# Circular blister near onset: limits and scaling

A round patch of compressed film, free of its substrate, carries no driving force while it lies flat. Once it buckles, the driving force at its edge rises from zero. Here that rise is derived, with its first correction, the opposite limit and the crossovers.

## Premises and dimensionless groups

An isotropic film (Young's modulus $E$, Poisson's ratio $\nu$, thickness $h$) carries equi-biaxial compression $\sigma>0$. It is detached over radius $R$ and clamped at that edge to a rigid substrate. The deflection $w$ is axisymmetric, slopes are small, and von Kármán plate theory holds. $G$ is the energy released per unit of newly detached area.

Dimensional analysis gives $GE/(h\sigma^2)$ as a function of $\sigma/E$, $h/R$ and $\nu$. The plate energy merges the first two groups. With $x=r/R$, expand the slope as

$$w'(r)=\sum_n b_n m_n(x),\qquad m_n=\frac{\sqrt2\,J_1(k_nx)}{|J_0(k_n)|},\qquad J_1(k_n)=0 .$$

These modes satisfy $\int_0^1 x\,m_nm_p\,dx=\delta_{np}$. Bending and the work of the prestress are diagonal in them, so the energy relative to the flat film is

$$\Delta U=\pi hR^2\Big[\sum_n(\sigma_n-\sigma)b_n^2+\frac E4V\Big],\qquad \sigma_n=\frac{k_n^2}{12(1-\nu^2)}\,E\Big(\frac hR\Big)^2 .$$

$V$ comes from stretching. Write the added radial membrane force as $Eh\,n(x)$. In-plane equilibrium and compatibility give $(x^3n')'=-x\,w'^2/2$, and zero edge displacement gives $n'(1)+(1-\nu)n(1)=0$. Integration yields

$$V=\frac{F(1)^2}{1-\nu}+\int_0^1\frac{F^2}{x^3}\,dx,\qquad F(x)=\int_0^x s\,w'^2\,ds .$$

Setting $b_n^2=(\sigma/E)\beta_n^2$ leaves two groups, $\nu$ and $\lambda=\sigma/\sigma_c$, where $\sigma_c=\sigma_1$ and $k_1=$ 3.8317. Therefore

$$\Delta U=-\pi R^2G_0\,\Phi(\lambda,\nu),\qquad G_0=\frac{(1-\nu)h\sigma^2}{E}.$$

Since $\lambda\propto R^2$ at fixed $\sigma$,

$$G=-\frac1{2\pi R}\frac{d\Delta U}{dR}=G_0\,\frac{\partial(\lambda\Phi)}{\partial\lambda}.$$

For $\lambda\le1$ both parts of $\Delta U$ are non-negative. The film stays flat and $G=0$.

## Just above onset

Keep the first mode. Then $V=V_1b_1^4$, with

$$V_1=\frac1{1-\nu}+K,\qquad K=\int_0^1x\left[\frac{J_1^2(k_1x)-J_0(k_1x)J_2(k_1x)}{J_0^2(k_1)}\right]^2dx .$$

The integral is $K=$ 0.9020. Minimising over $b_1^2$ gives $b_1^2=2(\sigma-\sigma_c)/(EV_1)$ and

$$\Delta U=-\frac{\pi hR^2(\sigma-\sigma_c)^2}{EV_1}.$$

Differentiate with $\sigma_c\propto R^{-2}$:

$$\boxed{G=c\,G_0\left[1-\Big(\frac{\sigma_c}{\sigma}\Big)^2\right],\qquad c=\frac1{1+K(1-\nu)}}$$

**First correction.** Let $s=\lambda-1$. The first mode drives the higher ones through the term $g_nb_1^3b_n$ in $V$, where

$$g_n=4\int_0^1\frac{F_1H_n}{x^3}\,dx,\quad F_1=\int_0^x s'm_1^2\,ds',\quad H_n=\int_0^x s'm_1m_n\,ds' .$$

Minimising over each $b_n$ multiplies the one-mode energy by $1+ds$ to this order, with

$$d=\sum_{n\ge2}\frac{g_n^2}{8V_1^2\,(k_n^2/k_1^2-1)} .$$

The driving force becomes

$$\frac{G}{cG_0}=2s-3(1-d)s^2+O(s^3).$$

The boxed formula has the correct linear term, but its quadratic term lacks $3ds^2$. Its leading relative shortfall is therefore $3ds/2$.

## One parameter at a time

Subscript $c$ marks the onset value of the parameter being varied, with the others fixed. $G_0$ takes its current value.

| Parameter | Distance above onset | $G/(cG_0)$ to second order |
|---|---|---|
| Stress | $s=\sigma/\sigma_c-1$ | $2s-3(1-d)s^2$ |
| Radius | $\rho=R/R_c-1$ | $4\rho-(10-12d)\rho^2$ |
| Thickness | $\eta=1-h/h_c$ | $4\eta-(6-12d)\eta^2$ |
| Modulus | $\epsilon=1-E/E_c$ | $2\epsilon-(1-3d)\epsilon^2$ |

Small $\sigma$ or $R$, and large $h$ or $E$, give $\lambda<1$ and $G=0$. The opposite extremes give $\lambda\gg1$.

Poisson's ratio also acts through $c$. For $0\le\nu\le1/2$, $c$ runs from 0.526 to 0.689. Near the two ends

$$c\simeq\frac{1}{1+K}\Big[1+\frac{K\nu}{1+K}\Big],\qquad c\simeq\frac1{1+K/2}\Big[1-\frac{K(1/2-\nu)}{1+K/2}\Big].$$

A crossover in $c$ would need $K(1-\nu)=1$. Because $K<1$, none lies in this interval.

## Far above onset

Elastic energy cannot be negative, so $\Phi\le1$. As $\lambda\to\infty$ this bound is approached by a stress-free interior joined to the clamp by a narrow ring of width $\ell$.

Let $\varepsilon_0=(1-\nu)\sigma/E$ and let $t$ be the distance from the edge divided by $\ell$. In the ring the radial force vanishes to leading order, and the elastic hoop strain is $-\varepsilon_0v(t)$, with $v(0)=1$ and $v(\infty)=0$. Radial fit requires $w'^2=-2\varepsilon_0(R/\ell)\,dv/dt$. Take the trial shape $dv/dt=-p^2$, $p=2te^{-t}$, which meets the clamp condition. Then $\int_0^\infty v^2dt=33/32$ and $\int_0^\infty(dp/dt)^2dt=1$. Adding hoop stretching and bending gives

$$1-\Phi=(1-\nu)\left[\frac{33}{32}\frac\ell R+\frac{2}{k_1^2(1-\nu)\lambda}\frac{R^2}{\ell^2}\right].$$

The minimum lies at $\ell/R\propto\lambda^{-1/3}$, hence

$$\Phi\simeq1-B\lambda^{-1/3},\qquad \frac G{G_0}\simeq1-\frac{2B}{3}\lambda^{-1/3},$$

$$B=\frac{99}{64}(1-\nu)\left[\frac{128}{33\,k_1^2(1-\nu)}\right]^{1/3}.$$

Every ring shape gives the same power of $\lambda$. A trial shape cannot lie below the minimum energy, so this $B$ is an upper bound on the true coefficient. The limit is $G\to G_0$, whereas the boxed formula would tend to $cG_0$. It must not be extrapolated to $\lambda\gg1$.

## A small blister in molybdenum on glass

The glass is taken as rigid, so none of its properties enter. For bcc Mo at room temperature, compiled values (Blaschke) are $C_{11}=$ 463.7 GPa and $C_{12}=$ 157.8 GPa. The bulk modulus $(C_{11}+2C_{12})/3$ is 260 GPa. With an assumed $\nu=$ 0.3, the isotropic relation $E=(C_{11}+2C_{12})(1-2\nu)$ gives 312 GPa. The results below belong to this model film.

Take $h=$ 100 nm, $\sigma=$ 1.5 GPa and $R=$ 1800 nm.

| Quantity | Value |
|---|---|
| Buckling stress $\sigma_c$ | 1.29 GPa |
| Overload $s$ | 0.160 |
| Onset radius $R_c$ at this $\sigma$ and $h$ | 1670 nm |
| Onset thickness $h_c$ at this $\sigma$ and $R$ | 108 nm |
| $G_0$ | 0.505 J/m² |
| $c$ | 0.613 |
| $G$ from the boxed formula | 0.0794 J/m² |
| Mode-coupling coefficient $d$ | 0.0320 |
| Leading shortfall $3ds/2$ | 0.77 % |

The value of $d$ sums modes 2 to 5; the term of mode 6 is below one percent of that sum.

Two crossovers follow, each set by a leading correction of 10 percent:

- **Linear onset law.** For $G\simeq2cG_0s$, the correction $3(1-d)s/2$ reaches this size at $s=$ 0.0689, or $R=$ 1730 nm.
- **Full-release law.** For $G\simeq G_0$, the bound $2B\lambda^{-1/3}/3$ falls to this size at $\lambda=$ 142, or $R=$ 19.9 µm.

The chosen blister lies between these radii. At its radius of 1800 nm, the boxed formula has the leading shortfall given in the table.

The driving force stays at zero up to $R_c$ and then rises at once with a finite slope, the boxed formula bending away below the linear onset law $G=2cG_0s$. Both are plotted against the blister radius for the model molybdenum film, with $h=$ 100 nm, $\sigma=$ 1.5 GPa and $\nu=$ 0.3 held fixed. At the chosen blister the linear law already lies 25 % above the boxed formula.

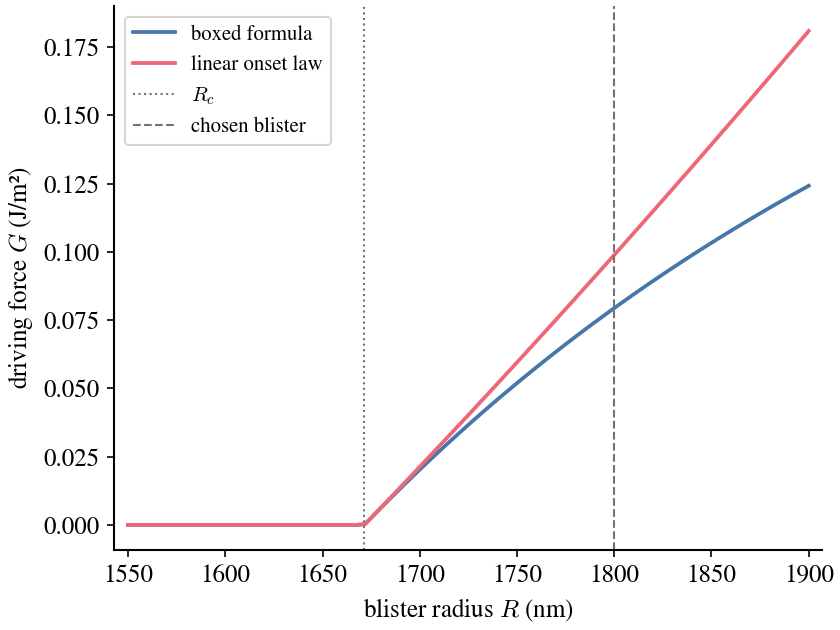

